# Third-harmonic response of permanent dipoles in a strong alternating field

## Question

I have spherical BaTiO₃ nanoparticles suspended in a liquid. Each carries a large permanent moment $\mu$, and I drive them with a field $E\cos\omega t$ strong enough that $\xi=\mu E/k_BT$ is no longer tiny. How do I derive the part of $\langle\cos\theta\rangle$ that oscillates at $3\omega$, with its prefactor and its phase? And how should its low-frequency limit be compared with the term $-\xi^3/45$ in the Langevin function?

## Answer

To lowest order in the field, the $3\omega$ part is

$$
\langle\cos\theta\rangle_{3\omega}=-\frac{\xi^3}{60}\,\mathrm{Re}\,\frac{e^{3i\omega t}}{(1+i\omega\tau)(3+2i\omega\tau)(1+3i\omega\tau)} ,
$$

where $\tau$ is the Debye relaxation time. At zero frequency its amplitude is $-\xi^3/180$. This is a quarter of the Langevin coefficient, because $\cos^3\omega t$ contains $\cos3\omega t$ with weight $1/4$. The derivation follows.

### 1. Premises and conventions

1. Each particle is a sphere with a rigid moment $\mu$ fixed in its body. The angle between the moment and the field axis is $\theta$.
2. The orienting energy is $-\mu E(t)\cos\theta$. This defines $E(t)$ as the field acting on the moment. Torques on induced moments are left out.
3. The particles do not interact with one another.
4. Rotation is overdamped: a torque $N$ produces the angular velocity $N/\zeta$, with a constant friction coefficient $\zeta$. Inertia is left out.
5. Thermal agitation causes rotational diffusion with coefficient $D=k_BT/\zeta$ (the Einstein relation).
6. The field is $E(t)=E\cos\omega t$, and it has acted long enough for transients to have died out.
7. The periodic response can be expanded in powers of $\xi=\mu E/k_BT$.

I write $\xi(t)=\xi\cos\omega t$, and I use complex amplitudes with the time factor $e^{+i\omega t}$. The physical quantity is the real part.

### 2. The diffusion equation

Let $W(\theta,t)$ be the probability per unit solid angle. The torque along $\theta$ is $-\mu E(t)\sin\theta$, so the drift velocity is

$$
\dot\theta_{\rm drift}=-\frac{\mu E(t)}{\zeta}\sin\theta=-D\,\xi(t)\sin\theta .
$$

Adding the diffusion current gives

$$
J_\theta=-D\left[\frac{\partial W}{\partial\theta}+\xi(t)\sin\theta\,W\right].
$$

In a constant field this current vanishes for $W\propto e^{\xi\cos\theta}$, the Boltzmann distribution, as it must. Conservation of probability on the sphere reads

$$
\frac{\partial W}{\partial t}=-\frac{1}{\sin\theta}\frac{\partial}{\partial\theta}\left(\sin\theta\,J_\theta\right).
$$

Now put $x=\cos\theta$, so that $\partial/\partial\theta=-\sin\theta\,\partial/\partial x$, and let $w=2\pi W$, which is normalised by $\int_{-1}^{1}w\,dx=1$. The two equations combine into

$$
\frac{\partial w}{\partial t}=D\frac{\partial}{\partial x}\left[(1-x^2)\left(\frac{\partial w}{\partial x}-\xi(t)\,w\right)\right].
$$

### 3. From the density to a hierarchy of averages

Define $f_n(t)=\langle P_n(\cos\theta)\rangle=\int_{-1}^{1}P_n(x)\,w\,dx$ with the Legendre polynomials $P_n$. Then $f_0=1$ by normalisation, and $f_1=\langle\cos\theta\rangle$ is the quantity we want.

Multiply the diffusion equation by $P_n$ and integrate by parts. The boundary terms vanish because of the factor $1-x^2$:

$$
\frac{df_n}{dt}=-D\int_{-1}^{1}(1-x^2)P_n'\left(\frac{\partial w}{\partial x}-\xi(t)w\right)dx .
$$

Integrate the first term by parts once more, again without boundary terms, and use Legendre's equation $[(1-x^2)P_n']'=-n(n+1)P_n$. This leaves

$$
\frac{df_n}{dt}=-D\,n(n+1)f_n+D\,\xi(t)\left\langle(1-x^2)P_n'\right\rangle .
$$

The last average follows from two standard recurrences,

$$
(1-x^2)P_n'=n(P_{n-1}-xP_n),\qquad (2n+1)xP_n=(n+1)P_{n+1}+nP_{n-1}.
$$

Eliminating $xP_n$ between them gives

$$
(1-x^2)P_n'=\frac{n(n+1)}{2n+1}\left(P_{n-1}-P_{n+1}\right).
$$

With the Debye time $\tau=1/(2D)=\zeta/(2k_BT)$ the hierarchy becomes

$$
\tau\frac{df_n}{dt}+\frac{n(n+1)}{2}f_n=\xi(t)\,\frac{n(n+1)}{2(2n+1)}\left(f_{n-1}-f_{n+1}\right).
$$

Its first two members are

$$
\tau\dot f_1+f_1=\frac{\xi(t)}{3}(1-f_2),\qquad
\tau\dot f_2+3f_2=\frac{3\,\xi(t)}{5}(f_1-f_3).
$$

### 4. Which terms are needed at third order

Let $f_n^{(p)}$ be the part of $f_n$ proportional to $\xi^p$. The right-hand side of the hierarchy carries one explicit factor $\xi$, so $f_n^{(p)}$ is driven by $f_{n-1}^{(p-1)}$ and $f_{n+1}^{(p-1)}$.

At order zero there is no drive. The solutions for $n\ge1$ are decaying exponentials, and a periodic solution must therefore vanish: $f_n^{(0)}=0$ for $n\ge1$. Two rules follow by induction on $p$.

- **Rank rule:** $f_n^{(p)}=0$ for $n>p$. If the rule holds at order $p-1$, then for $n>p$ both drives have a rank above $p-1$ and vanish.
- **Parity rule:** $f_n^{(p)}=0$ when $n-p$ is odd. Each step changes the rank by one and the order by one, which preserves the parity of $n-p$.

So $f_1$ contains odd powers of $\xi$, and $f_2$ contains even powers starting at $\xi^2$. The average $f_3$ starts at $\xi^3$ and enters $f_2$ at order $\xi^4$ at the earliest. To third order in $f_1$ the chain is therefore closed:

$$
f_0=1\;\longrightarrow\;f_1^{(1)}\;\longrightarrow\;f_2^{(2)}\;\longrightarrow\;f_1^{(3)} .
$$

### 5. Two rules for the harmonics

**Response.** The periodic solution of $\tau\dot f+rf=\mathrm{Re}[S\,e^{im\omega t}]$ with $r>0$ is

$$
f=\mathrm{Re}\left[\frac{S\,e^{im\omega t}}{r+im\omega\tau}\right],
$$

as substitution shows. It is unique, because two solutions differ by a multiple of $e^{-rt/\tau}$, which is not periodic unless the multiple is zero.

**Mixing.** Since $\cos\omega t=(e^{i\omega t}+e^{-i\omega t})/2$,

$$
\cos\omega t\;\mathrm{Re}[Z e^{im\omega t}]=\tfrac12\mathrm{Re}[Ze^{i(m+1)\omega t}]+\tfrac12\mathrm{Re}[Ze^{i(m-1)\omega t}] .
$$

Each multiplication by the field thus moves half the amplitude up by one harmonic and half down by one. From here on I abbreviate $z=\omega\tau$.

### 6. First order: the Debye response

The equation is $\tau\dot f_1^{(1)}+f_1^{(1)}=(\xi/3)\cos\omega t$. The response rule with $r=1$, $m=1$ gives

$$
f_1^{(1)}=\mathrm{Re}[A\,e^{i\omega t}],\qquad A=\frac{\xi}{3(1+iz)} .
$$

### 7. Second order: alignment at zero frequency and at $2\omega$

The drive of $f_2^{(2)}$ is

$$
\frac{3\xi}{5}\cos\omega t\,f_1^{(1)}=\frac{3\xi}{10}\mathrm{Re}[A\,e^{2i\omega t}]+\frac{3\xi}{10}\mathrm{Re}\,A .
$$

The response rule with $r=3$ divides the first term by $3+2iz$ and the second by $3$. Since $\mathrm{Re}\,A=\xi/[3(1+z^2)]$, the result is

$$
f_2^{(2)}=C+\mathrm{Re}[B\,e^{2i\omega t}],
$$

$$
C=\frac{\xi^2}{30(1+z^2)},\qquad B=\frac{\xi^2}{10(1+iz)(3+2iz)} .
$$

### 8. Third order: the $3\omega$ part

The equation for $f_1$ now reads

$$
\tau\dot f_1^{(3)}+f_1^{(3)}=-\frac{\xi}{3}\cos\omega t\,f_2^{(2)} .
$$

The minus sign comes from the factor $1-f_2$: alignment already present weakens the torque that further orients the dipoles. By the mixing rule, the $3\omega$ part of the drive comes from $B$ alone and equals $-(\xi/6)\mathrm{Re}[B\,e^{3i\omega t}]$. The response rule with $r=1$, $m=3$ gives

$$
f_1^{(3)}\Big|_{3\omega}=-\frac{\xi}{6}\,\mathrm{Re}\,\frac{B\,e^{3i\omega t}}{1+3iz}.
$$

Inserting $B$ yields the result:

$$
\boxed{\;\langle\cos\theta\rangle_{3\omega}=-\frac{\xi^3}{60}\,\mathrm{Re}\,\frac{e^{3i\omega t}}{(1+iz)(3+2iz)(1+3iz)}\;}
$$

Each factor in the denominator belongs to one link of the chain: $f_1$ at $\omega$, $f_2$ at $2\omega$ and $f_1$ at $3\omega$. By the parity rule, the next contribution to this harmonic is of order $\xi^5$.

**The part at $\omega$.** The same drive also contains $-(\xi/3)\mathrm{Re}[(C+B/2)e^{i\omega t}]$. It changes the fundamental by $\mathrm{Re}[A_3e^{i\omega t}]$ with

$$
A_3=-\frac{\xi}{3(1+iz)}\left(C+\frac B2\right).
$$

This term matters for the loss. The work done by the field per period is $\mu\int E(t)\,\dot f_1\,dt$. Since $\cos\omega t$ is orthogonal to $\cos3\omega t$ and $\sin3\omega t$ over a period, the $3\omega$ part contributes nothing to it. The change of the absorbed power due to the third-order response therefore comes from $A_3$.

### 9. Check against the Langevin function

When $\omega\tau\to0$, the distribution follows the field as if in equilibrium. Then $\langle\cos\theta\rangle=L(\xi\cos\omega t)$, where

$$
L(y)=\coth y-\frac1y=\frac y3-\frac{y^3}{45}+\dots
$$

The cubic term has to be split into harmonics:

$$
-\frac{\xi^3}{45}\cos^3\omega t=-\frac{\xi^3}{60}\cos\omega t-\frac{\xi^3}{180}\cos3\omega t .
$$

The boxed result at $z=0$ is $-(\xi^3/60)(1/3)\cos3\omega t$, which agrees with the second term. For the first term, $C=\xi^2/30$ and $B=\xi^2/30$ at $z=0$, so $A_3=-(\xi/3)(\xi^2/20)=-\xi^3/60$, which agrees too. The full coefficient $-\xi^3/45$ is thus the sum of the two harmonic amplitudes.

### 10. Amplitude, phase and limits

Multiplying out the denominator gives

$$
(1+iz)(3+2iz)(1+3iz)=3-17z^2+iz(14-6z^2),
$$

and its squared modulus is

$$
M=(1+z^2)(9+4z^2)(1+9z^2).
$$

Taking the real part of the boxed result yields

$$
\langle\cos\theta\rangle_{3\omega}=-\frac{\xi^3}{60M}\left[(3-17z^2)\cos3\omega t+z(14-6z^2)\sin3\omega t\right].
$$

The in-phase coefficient changes sign at $z=\sqrt{3/17}$ and the quadrature coefficient at $z=\sqrt{7/3}$. Equivalently,

$$
\langle\cos\theta\rangle_{3\omega}=-\frac{\xi^3}{60\sqrt M}\cos(3\omega t-\delta),
$$

$$
\delta=\arctan z+\arctan\frac{2z}{3}+\arctan3z .
$$

Every factor of $M$ grows with $z$. At fixed $\xi$ the amplitude therefore falls steadily with frequency, while $\delta$ rises from $0$ to $3\pi/2$. For $z\to\infty$ we have $\sqrt M\to6z^3$, and the amplitude tends to $\xi^3/(360z^3)$.

$\omega\tau$ is varied in the plot, which shows the third-order amplitude and the coefficients of $\cos3\omega t$ and $\sin3\omega t$, all divided by the amplitude at zero frequency, so that $\xi$ drops out. The response starts entirely in the negative cosine term. Where that term passes through zero, the sine term carries the whole amplitude, which has by then fallen to 0.55 of its zero-frequency value.

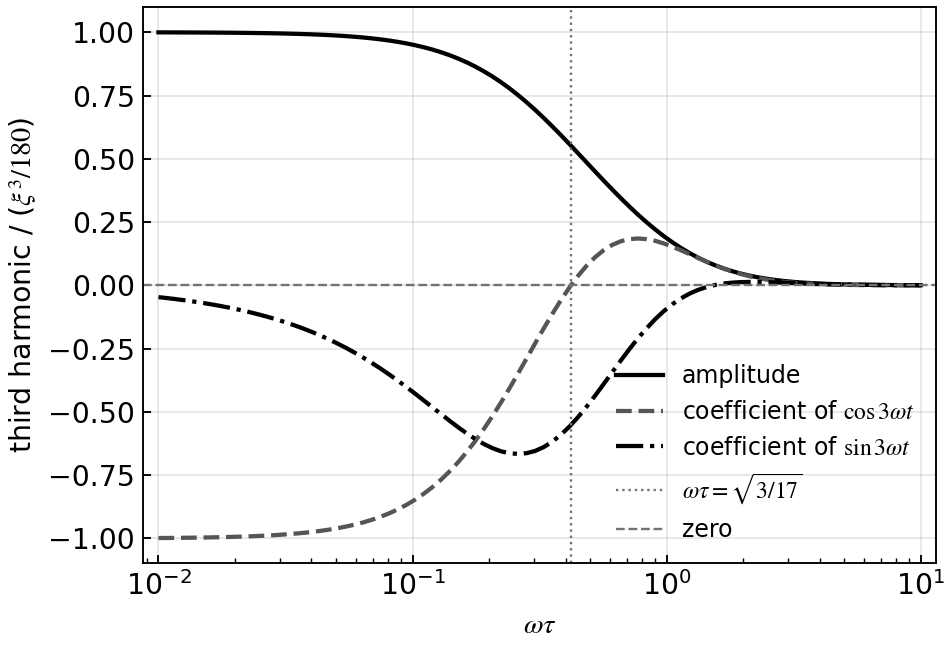

### 11. Numerical illustration: suspended BaTiO₃ spheres

**Moment.** For tetragonal BaTiO₃ the compiled lattice constants are $a$ = 3.994 Å and $c$ = 4.034 Å (300 K, listed by Wikipedia). I take a model sphere with an assumed diameter of 10 nm, in which every unit cell contributes an assumed moment $p$ = 1.6 × 10⁻²⁹ C m along one common axis. With the sphere's volume $V$, the number of cells is $V/(a^2c)$ = 8140, and

$$
\mu=\frac{pV}{a^2c}
$$

equals 1.30 × 10⁻²⁵ C m.

**Field strength.** At $T$ = 300 K and an acting field amplitude of 150 V/cm, $\xi=\mu E/k_BT$ = 0.471.

**Relaxation time.** Stokes friction for a rotating sphere of radius $R$ with no slip at its surface is $\zeta=8\pi\eta R^3=6\eta V$. Hence

$$
\tau=\frac{\zeta}{2k_BT}=\frac{3\eta V}{k_BT}.
$$

For an assumed liquid viscosity $\eta$ = 0.01 Pa s this is 3.79 × 10⁻⁶ s. At a drive frequency of 20 kHz, $z=\omega\tau$ = 0.477.

**Third harmonic.** The formulas of section 10 give:

| Quantity | Value |
|---|---|
| amplitude $\xi^3/(60\sqrt M)$ | 2.87 × 10⁻⁴ |
| coefficient of $\cos3\omega t$ | 4.06 × 10⁻⁵ |
| coefficient of $\sin3\omega t$ | −2.84 × 10⁻⁴ |
| phase $\delta$ | 98.1° |
| amplitude relative to the first-order fundamental | 0.202 % |

Here $z$ lies between the two zeros found in section 10, so the cosine coefficient is positive and the sine coefficient negative.

**Check without the expansion in $\xi$.** Write $f_n=\sum_kF_{n,k}e^{ik\omega t}$. The hierarchy then becomes a set of linear equations,

$$
\left[\frac{n(n+1)}2+ikz\right]F_{n,k}=\frac{\xi\,n(n+1)}{4(2n+1)}\sum_{s=\pm1}\left(F_{n-1,k+s}-F_{n+1,k+s}\right),
$$

with $F_{0,0}=1$ and all other $F_{0,k}=0$. Setting $F_{n,k}=0$ for $n>3$ or $|k|>4$ and solving the remaining equations gives the amplitude $2|F_{1,3}|$ = 2.83 × 10⁻⁴. The third-order formula differs from this value by 1.5 %.

For this model suspension, then, $\langle\cos\theta\rangle$ oscillates at $3\omega$ with an amplitude of 2.87 × 10⁻⁴ according to the third-order formula.